## Appendix A. The $n^{*-3}$ law for inverted $nd$ doublets and its first correction

### A.1 The exchange spin–orbit term

Atomic units are used, and $\alpha$ is the fine-structure constant. In zero order the electrons move independently in a spin-free central field, which may depend on $l$. One $nd$ electron, of energy $-1/(2n^{*2})$, lies outside a closed $p^6$ shell, and empty orbitals $p'$ lie $\Delta E_{p'}$ above that shell. Radial functions are real, with $\int P^2dr=1$.

The perturbations are the Coulomb repulsion and the spin–orbit operator $\xi(r)\,\mathbf l\cdot\mathbf s$. We keep the first-order spin–orbit energy of the valence electron, with constant $\zeta_{nd}$, and the second-order term that is linear both in the core spin–orbit interaction and in the valence–core repulsion.

The eigenvalues of $\mathbf l\cdot\mathbf s$ are $\lambda_{3/2}=1/2$ and $\lambda_{1/2}=-1$ for a core electron, and $\Lambda_{5/2}=1$ and $\Lambda_{3/2}=-3/2$ for the $d$ electron. To first order in $\xi$, the radial function of the core subshell $j_c$ becomes

$$
P_p-\lambda_{j_c}\sum_{p'}\frac{\zeta(p,p')}{\Delta E_{p'}}P_{p'},\qquad \zeta(p,p')=\int P_p\,\xi\,P_{p'}\,dr. \tag{A1}
$$

The cross term is the part of the valence–core Coulomb energy that is linear in this change. Each filled subshell is spherical, so the direct energy changes in proportion to $\sum_{j_c}(2j_c+1)\lambda_{j_c}=2-2=0$. The exchange energy of the valence level $j$ is

$$
E_x(j)=-\sum_{k=1,3}\sum_{j_c}(2j_c+1)\begin{pmatrix}j&k&j_c\\ \tfrac12&0&-\tfrac12\end{pmatrix}^2G^k(j_c).
$$

Here $G^k(j_c)$ is obtained by putting the function (A1) in place of both core functions in

$$
R^k(p,p')=\iint P_{nd}(r_1)P_p(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,P_{p'}(r_2)P_{nd}(r_2)\,dr_1dr_2 ,
$$

where $r_<$ and $r_>$ are the smaller and the larger radius. The linear change of $G^k$ is therefore $-2\lambda_{j_c}\sum_{p'}\zeta(p,p')R^k/\Delta E_{p'}$. Inserting the $3j$ symbols gives, for both values of $j$,

$$
\sum_{j_c}(2j_c+1)\lambda_{j_c}\begin{pmatrix}j&k&j_c\\ \tfrac12&0&-\tfrac12\end{pmatrix}^2=w_k\Lambda_j,\qquad w_1=\frac15,\quad w_3=-\frac3{35}.
$$

The cross term thus acts as an operator $\delta\zeta\;\mathbf l\cdot\mathbf s$ on the valence electron, with

$$
\delta\zeta=\sum_{p'}\frac{2\zeta(p,p')}{\Delta E_{p'}}\left[\frac15R^1(p,p')-\frac3{35}R^3(p,p')\right]. \tag{A2}
$$

The doublet interval is $D=E_{5/2}-E_{3/2}=\tfrac52(\zeta_{nd}+\delta\zeta)$, and the doublet is inverted when $D<0$.

### A.2 Where the assumption enters

The excitation $p\to p'$ leaves the valence electron in its shell, so the denominators in (A2) do not depend on $n$. All the dependence on $n$ lies in $P_{nd}$. To display it, define the symmetric bilinear form

$$
X(f,g)=\sum_{p'}\frac{\zeta(p,p')}{\Delta E_{p'}}\sum_{k=1,3}w_k\iint\big[f(r_1)g(r_2)+g(r_1)f(r_2)\big]P_p(r_1)P_{p'}(r_2)\frac{r_<^k}{r_>^{k+1}}\,dr_1dr_2 ,
$$

so that $\delta\zeta=X(P_{nd},P_{nd})$.

The assumption examined here is that, wherever the core functions contribute to these integrals,

$$
P_{nd}(r)=n^{*-3/2}\,u(r), \tag{A3}
$$

with one function $u$ for the whole series, namely its limit at zero binding energy. It gives $\delta\zeta=A/n^{*3}$ with $A=X(u,u)$. If $\zeta_{nd}$ is also proportional to $n^{*-3}$, the sign of $D$ is then the same for every member of the series.

### A.3 The first correction

We now drop (A3) and take the $d$ electron to move in the field $-1/r$, so that $n^*=n$. With $\varepsilon=1/n^2$, its normalised radial function is $P_{nd}=N_n\,y$, where

$$
y=r^3e^{-r/n}\,{}_1F_1(3-n;6;2r/n),\qquad N_n^2=\frac{(1-\varepsilon)(1-4\varepsilon)}{15^2\,n^3}. \tag{A4}
$$

In this field $\xi=\alpha^2/(2r^3)$ and $\langle r^{-3}\rangle=1/(15n^3)$. Hence $\zeta_{nd}=\alpha^2/(30n^3)$, with no correction in $\varepsilon$.

Assumption (A3) discards two dependences on $\varepsilon$: that of the amplitude $n^3N_n^2$, and that of the shape $y$. The first can be read from (A4). The second follows from the radial equation

$$
y''=\left(\frac6{r^2}-\frac2r+\varepsilon\right)y .
$$

Put $y=y_0+\varepsilon y_1+O(\varepsilon^2)$, with $y_0=\sum_m c_mr^{m+3}$ and $y_1=\sum_m d_mr^{m+3}$. The leading term of $y$ is $r^3$ for every $n$, so $c_0=1$ and $d_0=0$. Coefficients of negative index are zero. Equating powers of $r$ and $\varepsilon$ gives

$$
m(m+5)\,c_m=-2c_{m-1},\qquad m(m+5)\,d_m=-2d_{m-1}+c_{m-2}.
$$

As substitution confirms, the solutions are

$$
c_m=\frac{5!\,(-2)^m}{m!\,(m+5)!},\qquad d_m=\frac{m(m-1)(m+7)}{12}\,c_m . \tag{A5}
$$

For exponentially decaying core functions the expansion can be integrated term by term:

$$
X(y,y)=X(y_0,y_0)+2\varepsilon X(y_0,y_1)+O(\varepsilon^2).
$$

Multiplying by $N_n^2$, and provided $X(y_0,y_0)\neq0$, we obtain

$$
\delta\zeta=\frac{A}{n^3}\left[1-\frac b{n^2}+O(n^{-4})\right],\qquad A=\frac{X(y_0,y_0)}{15^2},\qquad b=5-2\,\frac{X(y_0,y_1)}{X(y_0,y_0)}. \tag{A6}
$$

The 5 in $b$ comes from the amplitude and is independent of the core. The second term comes from the change of shape and depends on the core orbitals.

Let $\rho=-30A/\alpha^2$ be the limit of $-\delta\zeta/\zeta_{nd}$ at large $n$. To first order in $\varepsilon$,

$$
D=\frac{\alpha^2}{12n^3}\left[1-\rho\left(1-\frac b{n^2}\right)\right]. \tag{A7}
$$

Under (A3), the whole series is inverted when $\rho>1$. For $0<b<9$, (A7) replaces this by the stricter condition set by $n=3$:

$$
\rho>\rho_{\min}=\frac1{1-b/9}.
$$

For $1<\rho<\rho_{\min}$, (A7) changes sign within the series. The doublets are normal below $n_c=\sqrt{b\rho/(\rho-1)}$ and inverted above it.

### A.4 Size in a model of the K $nd$ series

We represent the $3p^6$ shell of potassium by one nodeless orbital, and the sum over $p'$ by one orbital orthonormal to it:

$$
P_p=\sqrt{\frac{(2\beta)^7}{6!}}\;r^3e^{-\beta r},\qquad P_{p'}=\frac{2\beta r-7}{\sqrt7}\,P_p .
$$

For the core electrons we take $\xi\propto r^{-3}$, with its strength fixed by $\zeta_c=\int P_p^2\,\xi\,dr$. The mean of $2\beta r$ with weight $P_p^2/r^3$ is 4, so $\zeta(p,p')=-3\zeta_c/\sqrt7$.

The assumed parameters are $\beta$ = 2.5 bohr⁻¹, $\zeta_c$ = 0.005 hartree and $\Delta E$ = 1.5 hartree. All numbers below belong to this model, with its hydrogenic valence orbital, and are not data for the potassium atom.

The parts $r_1<r_2$ and $r_1>r_2$ of each radial integral reduce to sums of terms of the form

$$
\int_0^\infty\! dr_1\,r_1^{\mu+k}e^{-\kappa r_1}\int_{r_1}^\infty\! dr_2\,r_2^{\nu-k-1}e^{-\kappa r_2}
=\frac{(\nu-k-1)!}{\kappa^{\mu+\nu+1}}\sum_{s=0}^{\nu-k-1}\frac{(\mu+k+s)!}{s!\;2^{\mu+k+s+1}},
$$

with integers $\mu,\nu\ge6$. Here $\kappa=\beta$ for the series (A5), and $\kappa=\beta+1/n$ for the unexpanded function (A4). Eighteen powers of $r$ are kept.

In wavenumber units the result is $A$ = −10.6 cm⁻¹, against $n^3\zeta_{nd}$ = 0.390 cm⁻¹, so that $\rho$ = 27.2. The shape term is $2X(y_0,y_1)/X(y_0,y_0)$ = 1.44. It offsets part of the amplitude term and leaves $b$ = 3.56.

With a single $p'$ orbital the factor $\zeta_c/\Delta E$ cancels from $b$, which then depends on $\beta$ alone. The alternative assumed values $\beta$ = 2 and 3 bohr⁻¹ give $b$ = 2.74 and 4.00.

The table compares the uncorrected law and the first correction with the "full" result, which is (A2) evaluated with the unexpanded function (A4).

| $n$ | $1-b/n^2$ | $n^3\delta\zeta/A$, full | $D$ from (A3), cm⁻¹ | $D$ from (A7), cm⁻¹ | $D$, full, cm⁻¹ |
|---|---|---|---|---|---|
| 3 | 0.6040 | 0.5797 | −0.945 | −0.557 | −0.533 |
| 4 | 0.7773 | 0.7693 | −0.399 | −0.307 | −0.303 |
| 5 | 0.8574 | 0.8542 | −0.204 | −0.174 | −0.173 |
| 7 | 0.9273 | 0.9264 | −0.0744 | −0.0688 | −0.0687 |
| 10 | 0.9644 | 0.9642 | −0.0255 | −0.0246 | −0.0246 |

The first correction reduces $|\delta\zeta|$ by 40% at $n=3$ and by 3.6% at $n=10$, and it falls below 1% when $n$ exceeds 18.9. At $n=3$ it accounts for 94% of the full departure from the $n^{-3}$ law.

The drop of $n^3\delta\zeta/A$ at small $n$, away from the constant value 1 given by (A3), is followed closely by the curve $1-b/n^2$. The figure compares this curve with the full values for $\beta$ = 2.5 bohr⁻¹, where $b$ = 3.56; the plotted ratio does not depend on $\zeta_c$ or $\Delta E$. The full values lie slightly below the curve, by 0.024 at $n=3$ and by only 0.0033 at $n=5$.

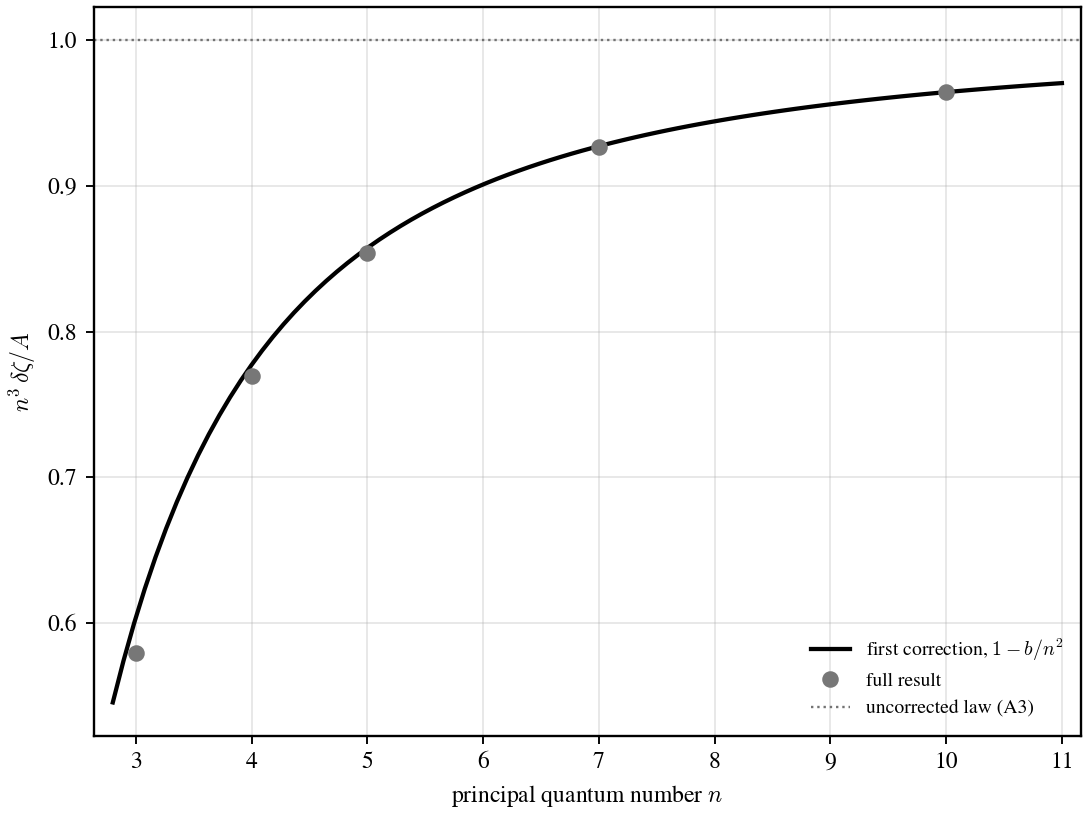

The model's $\rho$ = 27.2 exceeds $\rho_{\min}$ = 1.66. By (A7) the model series therefore remains inverted for every $n\ge3$, and the full evaluation gives the same sign for each tabulated member.